\section*{Melted volume and transfer-limited life in capacitive hot switching}

\subsection*{Question (25 marks)}

A micromechanical relay closes while a capacitance $C$ is charged to the voltage $V$. The discharge current passes through the metal contact and heats it. The metal has mass density $d_m$, specific heat $c$ and latent heat of fusion $L_f$ per unit mass, and it must be warmed by $\Delta T$ to reach its melting temperature.
\begin{itemize}
\item[(a)] Show that the electrical energy delivered to the contact cannot exceed $CV^2/2$ at any instant of the discharge. (6 marks)
\item[(b)] Find the share of the contact when its resistance and the series resistance are constant. Show that the bound of part (a) also holds when the contact charges an empty capacitance $C$ from a source of voltage $V$. (5 marks)
\item[(c)] Derive an upper bound on the molten volume and state when it is attained. (6 marks)
\item[(d)] In each cycle at most a fraction $f$ of the molten volume is transferred to the opposite electrode. Derive the smallest number of cycles after which a deposit of critical volume $v_c$ can exist. (5 marks)
\item[(e)] Evaluate the results for a contact that discharges 10 pF at 3 V. (3 marks)
\end{itemize}

\subsection*{Premises and conventions}

\textbf{Circuit.} The capacitance $C$ is constant. It is in series with a constant inductance $L\ge 0$, a resistance $R_s\ge 0$ and the contact. No supply feeds the capacitor during the discharge; it is recharged after the contact has opened. The capacitance of the open contact gap is left out.

\textbf{Heat.} Before each closing the contact and its surroundings are solid or gaseous matter at the temperature $T_0$. The melting temperature is $T_m=T_0+\Delta T$ with $\Delta T>0$. The pressure is constant, so the heat taken up by matter equals its rise in enthalpy. The discharge is the sole source of heat: work done by impact, friction and plastic deformation is excluded, and so are chemical reactions. Heat produced in $R_s$ does not reach the contact or its surroundings. No matter cools below $T_0$, no liquid is colder than $T_m$, and surface energies are left out. Matter that is not liquid has an enthalpy no lower than its initial value.

\textbf{Specific heat.} The symbol $c$ denotes the mean specific heat of the solid at constant pressure between $T_0$ and $T_m$,
\begin{equation}
c\,\Delta T=\int_{T_0}^{T_m}c_p(T)\,dT .
\label{eq:meanc}
\end{equation}

\textbf{Volumes.} Every volume is a mass divided by $d_m$, the density of the solid at $T_0$. A portion of metal therefore keeps its volume in the accounts when it expands, melts or freezes. The molten volume $v$ is the volume that is liquid at one and the same instant.

\subsection*{Solution to part (a): energy delivered to the contact}

Let $q(t)$ be the charge left on the capacitor and let
\begin{equation}
i=-\frac{dq}{dt}
\label{eq:current}
\end{equation}
be the discharge current. The contact closes at $t=0$, when $q=CV$ and $i=0$. Let $u_c(t)$ be the voltage across the contact. Kirchhoff's voltage law gives
\begin{equation}
\frac{q}{C}=L\frac{di}{dt}+R_s i+u_c .
\label{eq:kvl}
\end{equation}
No relation between $u_c$ and $i$ is needed. The contact resistance may vary during closing, and the contact may bounce.

Multiply Eq.~\eqref{eq:kvl} by $i$. By Eq.~\eqref{eq:current} the left-hand side becomes
\begin{equation}
\frac{q}{C}\,i=-\frac{q}{C}\frac{dq}{dt}=-\frac{d}{dt}\left(\frac{q^2}{2C}\right),
\end{equation}
and the inductive term becomes the rate of change of $Li^2/2$. Hence
\begin{equation}
-\frac{d}{dt}\left(\frac{q^2}{2C}\right)=\frac{d}{dt}\left(\frac{Li^2}{2}\right)+R_s i^2+u_c i .
\label{eq:power}
\end{equation}
Define the energies delivered up to the time $t$ to the contact and to the series resistance,
\begin{equation}
E_c(t)=\int_0^t u_c i\,dt',\qquad E_s(t)=\int_0^t R_s i^2\,dt' .
\end{equation}
Integration of Eq.~\eqref{eq:power} from $0$ to $t$, with the initial values $q=CV$ and $i=0$, yields
\begin{equation}
E_c(t)=\frac{CV^2}{2}-\frac{q(t)^2}{2C}-\frac{L\,i(t)^2}{2}-E_s(t).
\label{eq:balance}
\end{equation}
Each of the three subtracted terms is non-negative. Therefore
\begin{equation}
E_c(t)\le E_0,\qquad E_0=\frac{CV^2}{2}.
\label{eq:Ebound}
\end{equation}
The bound covers all bounces of one closing together, because Eq.~\eqref{eq:balance} accumulates the energy from the first touch onward and the capacitor is not recharged between bounces.

\subsection*{Solution to part (b): share of the contact, and the charging case}

\textbf{Constant resistances.} Let $u_c=R_c i$ with constant $R_c>0$. The same current flows through $R_c$ and $R_s$, so at every instant the two dissipated energies stand in the ratio $R_c:R_s$. The contact receives the fraction
\begin{equation}
\rho=\frac{R_c}{R_c+R_s}
\label{eq:rho}
\end{equation}
of the total dissipated energy $E_c+E_s$. By Eq.~\eqref{eq:balance} this total is at most $E_0$, so $E_c(t)\le\rho E_0$. With positive total resistance, $q$ and $i$ both decay to zero, and the total tends to $E_0$. After the complete discharge
\begin{equation}
E_c(\infty)=\frac{R_c}{R_c+R_s}\,\frac{CV^2}{2}.
\label{eq:share}
\end{equation}
The inductance does not appear in this result.

For $L=0$ the result follows from the current as well. Equation~\eqref{eq:kvl} then has the solution
\begin{equation}
i(t)=\frac{V}{R_c+R_s}\exp\left[-\frac{t}{(R_c+R_s)C}\right],
\end{equation}
and integration of the contact power gives
\begin{equation}
\int_0^\infty R_c i^2\,dt=\frac{R_cV^2}{(R_c+R_s)^2}\,\frac{(R_c+R_s)C}{2}=\rho E_0 ,
\end{equation}
in agreement with Eq.~\eqref{eq:share}.

\textbf{Charging an empty capacitance.} Now let an ideal source of constant voltage $V$ be in series with the same elements, and let the capacitor be empty at $t=0$. For this case alone, $q$ is the charge that has arrived and $i=dq/dt$. Kirchhoff's law reads
\begin{equation}
V=\frac{q}{C}+L\frac{di}{dt}+R_s i+u_c .
\end{equation}
Multiplication by $i$ and integration from $q=0$, $i=0$ give
\begin{equation}
E_c=Vq-\frac{q^2}{2C}-\frac{Li^2}{2}-E_s .
\end{equation}
Completing the square in $q$ turns this into
\begin{equation}
E_c=\frac{CV^2}{2}-\frac{(q-CV)^2}{2C}-\frac{Li^2}{2}-E_s\le\frac{CV^2}{2}.
\label{eq:charging}
\end{equation}
The source may deliver more than $E_0$, but the excess is stored in the capacitor. The bound of Eq.~\eqref{eq:Ebound} thus holds for both directions of charge transfer, and so does everything below that rests on it.

\subsection*{Solution to part (c): bound on the molten volume}

Consider an instant at which the volume $v$ is liquid. Its mass is $d_m v$. To find its enthalpy above the initial state, take the metal along a path of three steps at constant pressure: warm the solid from $T_0$ to $T_m$, melt it at $T_m$, and warm the liquid to its actual temperature. Enthalpy is a function of state, so the path taken in the relay does not matter. By Eq.~\eqref{eq:meanc} the first step needs $c\,\Delta T$ per unit mass, and the second needs $L_f$. The third needs a non-negative amount, because the liquid is at $T_m$ or above and its specific heat is positive.

Let $H_l\ge 0$ be the total enthalpy of the third step. Let $H_r\ge 0$ be the energy held by everything else: the warmed solid, the surroundings, any vapour, and radiation that has left the contact. Conservation of energy gives
\begin{equation}
E_c=d_m v\,(c\,\Delta T+L_f)+H_l+H_r .
\label{eq:heat}
\end{equation}
It is convenient to define the melting enthalpy per unit volume, counted from $T_0$,
\begin{equation}
h_m=d_m(c\,\Delta T+L_f).
\label{eq:hm}
\end{equation}
Since $H_l$ and $H_r$ are non-negative, Eqs.~\eqref{eq:heat} and \eqref{eq:Ebound} imply $h_m v\le E_c\le E_0$. Division by the positive quantity $h_m$ gives the first required result,
\begin{equation}
v\le v_{\max}=\frac{CV^2}{2d_m(c\,\Delta T+L_f)} .
\label{eq:vmax}
\end{equation}

\textbf{Condition for equality.} For the discharge, insert Eq.~\eqref{eq:balance} into Eq.~\eqref{eq:heat} and divide by $E_0=h_m v_{\max}$:
\begin{equation}
\frac{v}{v_{\max}}=1-\frac{1}{E_0}\left(\frac{q^2}{2C}+\frac{Li^2}{2}+E_s+H_l+H_r\right).
\label{eq:deficit}
\end{equation}
All terms in the bracket are non-negative, so equality requires each of them to vanish. The capacitor must be empty and the current zero. The series resistance must have received no energy. The liquid must be exactly at $T_m$, and no heat may have gone into any other matter or into radiation. Every departure from these conditions lowers the molten volume by the energy concerned divided by $h_m$.

\textbf{Series resistance.} With the constant resistances of part (b), $E_c\le\rho E_0$ replaces Eq.~\eqref{eq:Ebound}, and the same steps give the sharper bound
\begin{equation}
v\le\rho\,v_{\max}=\frac{R_c}{R_c+R_s}\,\frac{CV^2}{2d_m(c\,\Delta T+L_f)} .
\label{eq:vrho}
\end{equation}

\subsection*{Solution to part (d): number of cycles}

Number the cycles $n=1,2,\dots$ and let $v_n$ be the largest molten volume that occurs in cycle $n$. Let $w_n$ be the net volume added to the deposit in that cycle; $w_n$ is negative if material returns. The premise of the question is
\begin{equation}
w_n\le f v_n,\qquad 0<f\le 1 .
\label{eq:transfer}
\end{equation}
Before each closing the contact is again at $T_0$ and the capacitor again at $V$. Equation~\eqref{eq:vmax} therefore applies to every cycle with the same $v_{\max}$, and $w_n\le f v_{\max}$. There is no deposit at the start, and no process other than this transfer adds to it. After $N$ cycles its volume is
\begin{equation}
W_N=\sum_{n=1}^{N}w_n\le N f v_{\max}.
\label{eq:sum}
\end{equation}
If the deposit has reached the critical volume, then $W_N\ge v_c$. Combined with Eq.~\eqref{eq:sum} this requires $N f v_{\max}\ge v_c$, or
\begin{equation}
N\ge N_{\min}=\frac{v_c}{f v_{\max}}=\frac{2\,v_c\,d_m(c\,\Delta T+L_f)}{f\,C V^2}.
\label{eq:life}
\end{equation}
Because $N$ is an integer, the critical deposit cannot exist before the smallest integer that is not less than $N_{\min}$. If every cycle melts $v_{\max}$ and transfers exactly the fraction $f$ of it in the same direction, Eq.~\eqref{eq:sum} is an equality and the critical volume is reached at that integer.

The result is a lower bound on the life set by material transfer. It scales as $1/(CV^2)$: halving the voltage at fixed $C$, $f$ and $v_c$ multiplies $N_{\min}$ by four, and halving the capacitance at fixed $V$, $f$ and $v_c$ doubles it. With constant resistances, Eq.~\eqref{eq:vrho} divides the permitted transfer per cycle by $1/\rho$, so the bound rises to $N_{\min}/\rho$.

\textbf{Unequal voltages.} Suppose that cycle $n$ starts from the voltage $V_n$. Equation~\eqref{eq:vmax} then holds with $V_n$ in place of $V$, and summation gives
\begin{equation}
W_N\le\frac{fC}{2h_m}\sum_{n=1}^{N}V_n^2=N f\,\frac{C\,\overline{V^2}}{2h_m},\qquad \overline{V^2}=\frac1N\sum_{n=1}^{N}V_n^2 .
\label{eq:rms}
\end{equation}
Equation~\eqref{eq:life} remains valid when $V^2$ is replaced by the mean square $\overline{V^2}$ over the $N$ cycles concerned. The mean voltage squared may not be used instead, since it is smaller than the mean square whenever the voltages differ, and would overstate the life bound.

\subsection*{Solution to part (e): numerical illustration}

The given data are $C=10\,\mathrm{pF}$ and $V=3\,\mathrm{V}$. The copper contact is represented by a model metal with these assumed parameters:
\begin{itemize}
\item mass density $d_m=9000\,\mathrm{kg\,m^{-3}}$;
\item mean specific heat $c=400\,\mathrm{J\,kg^{-1}\,K^{-1}}$;
\item temperature rise to melting $\Delta T=1000\,\mathrm{K}$;
\item latent heat $L_f=200\,\mathrm{kJ\,kg^{-1}}$;
\item transferred fraction $f=0.001$;
\item critical deposit volume $v_c=0.1\,\mathrm{\mu m^3}$.
\end{itemize}
The stored energy follows from Eq.~\eqref{eq:Ebound} and the melting enthalpy per unit volume from Eq.~\eqref{eq:hm}:
\begin{equation}
E_0=45\,\mathrm{pJ},\qquad h_m=5.40\,\mathrm{J\,mm^{-3}} .
\end{equation}
Their quotient is the bound of Eq.~\eqref{eq:vmax},
\begin{equation}
v_{\max}=\frac{E_0}{h_m}=0.00833\,\mathrm{\mu m^3},
\end{equation}
which is the volume of a cube with an edge of 203 nm. At most $f v_{\max}=8333\,\mathrm{nm^3}$ is transferred in one cycle. Equation~\eqref{eq:life} then gives
\begin{equation}
N_{\min}=\frac{v_c}{f v_{\max}}=12000.
\end{equation}
In this model the critical deposit needs at least 12000 closings. The molten volume and the number of cycles rest on the assumed parameters and are results for the model metal, not measured properties of copper.

Equation~\eqref{eq:life}, the step from the molten volume to the number of cycles, is plotted against the voltage for three capacitances, with $f=0.001$, $v_c=0.1\,\mathrm{\mu m^3}$ and the parameters of the model metal held fixed. The bound falls as $1/V^2$ along each line, and a larger capacitance lowers it at every voltage. The vertical line marks $V=3\,\mathrm{V}$, where the curve for $C=10\,\mathrm{pF}$ gives the 12000 closings found above.

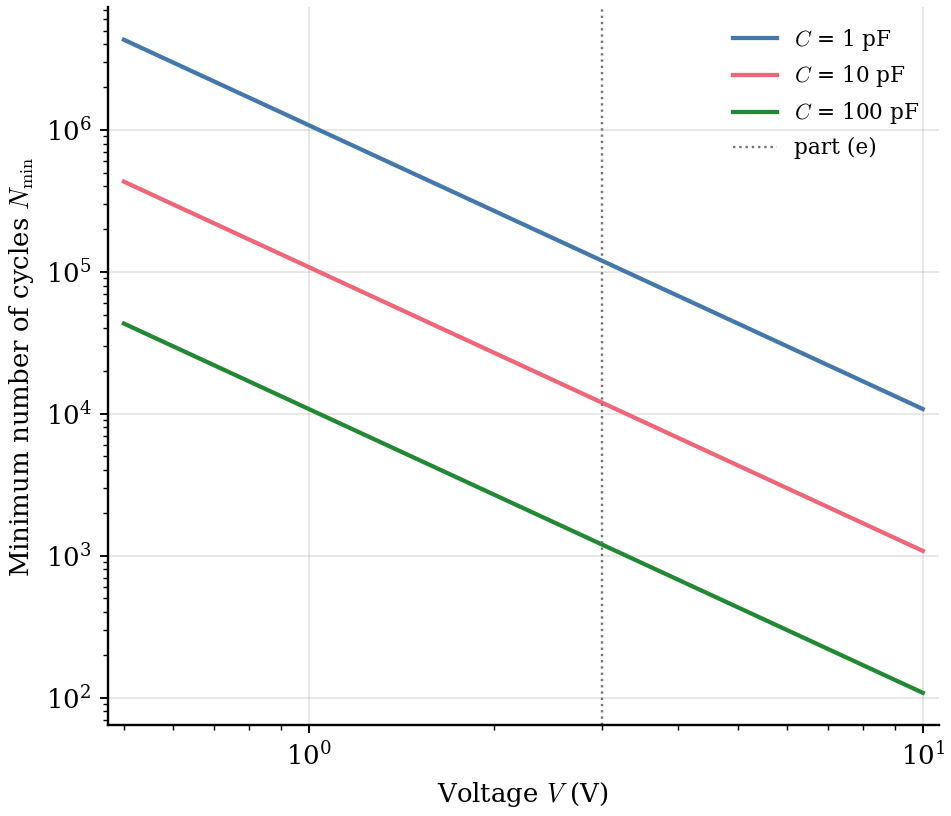

